\textbf{(a) Channel equation.} Let $x$ run along the base surface from source ($x=0$) to drain ($x=L$), and let $\phi(x)$ be the surface potential relative to the neutral p-type base. Premises: subthreshold operation with mobile charge neglected, uniform acceptor density $N_A$, fixed depletion depth $W_d$, a lateral field $-\phi'$ uniform over that depth, no normal field at the depletion edge, and a charge-free oxide whose field is taken as normal to the surface and uniform across its thickness. With $V_G$ the gate voltage minus the flat-band voltage, Gauss's law for a slice of depth $W_d$ gives
\begin{equation}
\varepsilon_s W_d\,\phi''+\frac{\varepsilon_{ox}}{t_{ox}}(V_G-\phi)=qN_AW_d .
\end{equation}
Setting $\phi''=0$ gives the long-channel potential $\phi_L=V_G-qN_AW_dt_{ox}/\varepsilon_{ox}$. Hence $u=\phi-\phi_L$ obeys
\begin{equation}
u''=\frac{u}{\lambda^2},\qquad \lambda=\sqrt{\frac{\varepsilon_s t_{ox}W_d}{\varepsilon_{ox}}}.
\end{equation}

\textbf{(b) Two-mode model.} Let $A>0$ be the source potential minus $\phi_L$, let $V_D\ge0$ be the potential difference between the drain and source ends of the base, and let $B=A+V_D$. A single exponential is monotonic and has no interior minimum, so two modes are needed:
\begin{equation}
u=Ae^{-x/\lambda}+Be^{-(L-x)/\lambda}.
\end{equation}
The product of the two positive terms is $AB\,e^{-L/\lambda}$, independent of $x$. Their sum is therefore least where they are equal:
\begin{equation}
x_m=\frac L2-\frac\lambda2\ln\frac BA,\qquad
u_m=2\sqrt{A(A+V_D)}\,e^{-L/(2\lambda)} .
\end{equation}
This minimum is the barrier top for electrons. It lies inside the channel if $B<Ae^{L/\lambda}$. The barrier is lowered by $qu_m$ relative to a long channel. The drain-induced part, at fixed $V_G$, is $q[u_m(V_D)-u_m(0)]$.

\textbf{(c) Comparison with fixed end potentials.} The model has end values $A+B\epsilon$ and $B+A\epsilon$, where $\epsilon=e^{-L/\lambda}$. Imposing $u(0)=A$ and $u(L)=B$ instead changes the mode amplitudes to
\begin{equation}
a=\frac{A-B\epsilon}{1-\epsilon^2},\qquad b=\frac{B-A\epsilon}{1-\epsilon^2}.
\end{equation}
The same product argument gives
\begin{equation}
u_{\mathrm{fix}}=2\sqrt{ab}\,e^{-L/(2\lambda)},\qquad
\frac{u_{\mathrm{fix}}}{u_m}=\sqrt{\frac{ab}{AB}} .
\end{equation}
Its minimum is interior if $B<A\cosh(L/\lambda)$. At fixed $A$ and $V_D$, the ratio $u_{\mathrm{fix}}/u_m$ tends to 1 as $L/\lambda\to\infty$.

\textbf{(d) Numbers.} Take a model trench SiC MOSFET with a base length of 400 nm and $V_D=$ 3 V. The assumed parameters are $N_A=$ 3 × 10¹⁷ cm$^{-3}$, $t_{ox}=$ 40 nm, relative permittivities 10 (semiconductor) and 4 (oxide), source potential 3 V and $\phi_L=$ 2 V. Thus $A=$ 1 V. Fixing $W_d$ at its long-channel value gives
\begin{equation}
W_d=\sqrt{\frac{2\varepsilon_s\phi_L}{qN_A}} .
\end{equation}
Hence $W_d=$ 85.8 nm, $\lambda=$ 92.6 nm and $L/\lambda=$ 4.32. The two-mode barrier top is at $x_m=$ 136 nm, and both interior conditions hold.

\begin{center}
\begin{tabular}{lcc}
Lowering (V) & Two modes & Fixed ends\\
\hline
At $V_D=0$ & 0.231 & 0.228\\
At the stated $V_D$ & 0.462 & 0.449\\
Drain-induced part & 0.231 & 0.221
\end{tabular}
\end{center}

At the stated $V_D$, the two-mode lowering exceeds the fixed-end value by 2.9\%.

How does the barrier lowering change with base length, and where do the two models part? The figure shows both lowerings against $L$ at $V_D=0$ and $V_D=$ 3 V, with $A=$ 1 V and $\lambda=$ 92.6 nm held fixed. The two-mode results are straight lines on the logarithmic scale; the fixed-end curves merge with them for long bases and fall below them as the base shortens, more strongly at the higher $V_D$.

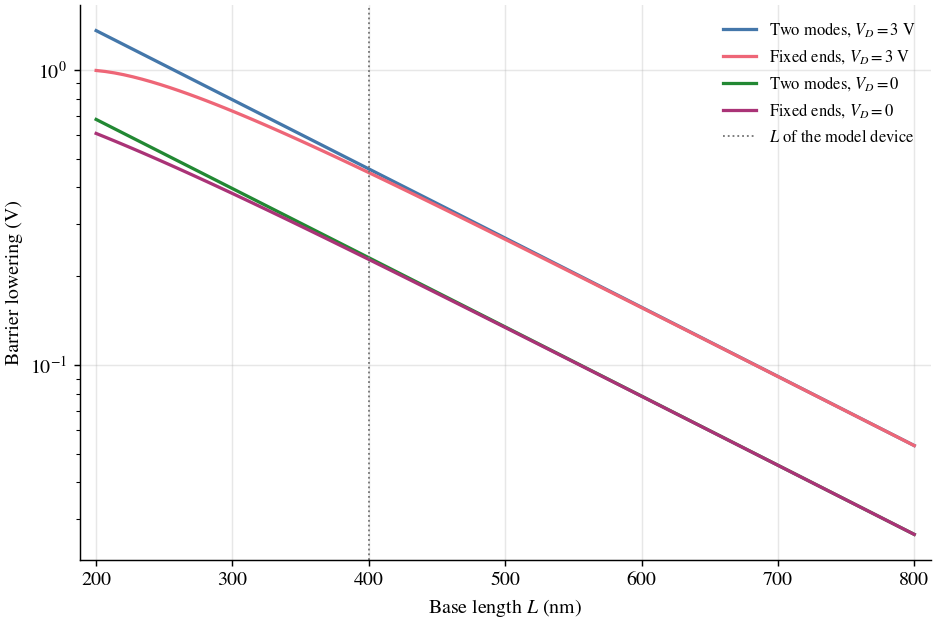

